How much charge passes through a dielectric at breakdown without the source's ammeter registering it? The figure comes from a circuit model with an ideal current limiter set to 10 µA. Cable or wiring between limiter and dielectric is already charged when the dielectric fails, so its discharge never passes the meter.

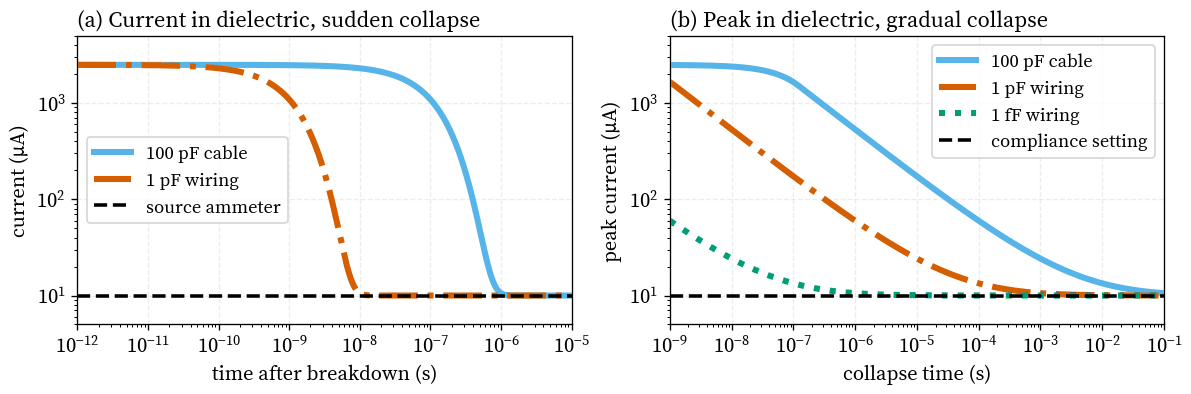

In panel (a), take two readings from the light-blue curve:

- plateau: $I_0 = 2.5 \pm 0.2$ mA
- crossing of the $10^3$ µA gridline, just right of $10^{-7}$ s: $t_1 = 110 \pm 10$ ns

In this model the dielectric suddenly becomes a fixed resistance, so the excess current decays exponentially. Neglecting the 10 µA floor, the decay time is

$$\tau \approx \frac{t_1}{\ln(2.5/1.0)} = \frac{110\ \text{ns}}{0.916} \approx 120\ \text{ns},$$

and the area under the pulse is the unmetered charge:

$$Q \approx I_0\tau = 2.5\ \text{mA} \times 120\ \text{ns} \approx 0.30\ \text{nC}.$$

The uncertainty is about 10%, or ±0.03 nC, nearly all from $t_1$. The plateau reading hardly matters: a higher $I_0$ raises the product but shortens the inferred $\tau$, and the two effects almost cancel.

By 1 µs the blue curve has practically joined the dashed line. The source has then delivered only 10 µA × 1 µs = 0.01 nC, some thirty times less than the cable.

The legend's 100 pF provides a check: $Q/C = 3.0 \pm 0.3$ V, which agrees with the 3 V applied in the model.

Panel (b) shows what a slower collapse changes. At $10^{-3}$ s the cable's peak current is only about 24 µA, yet the cable must still give up the same 0.30 nC as its voltage falls almost to zero. Slow collapse spreads the hidden charge over time; it doesn't remove it. A low peak therefore doesn't mean that the ammeter has counted all the charge.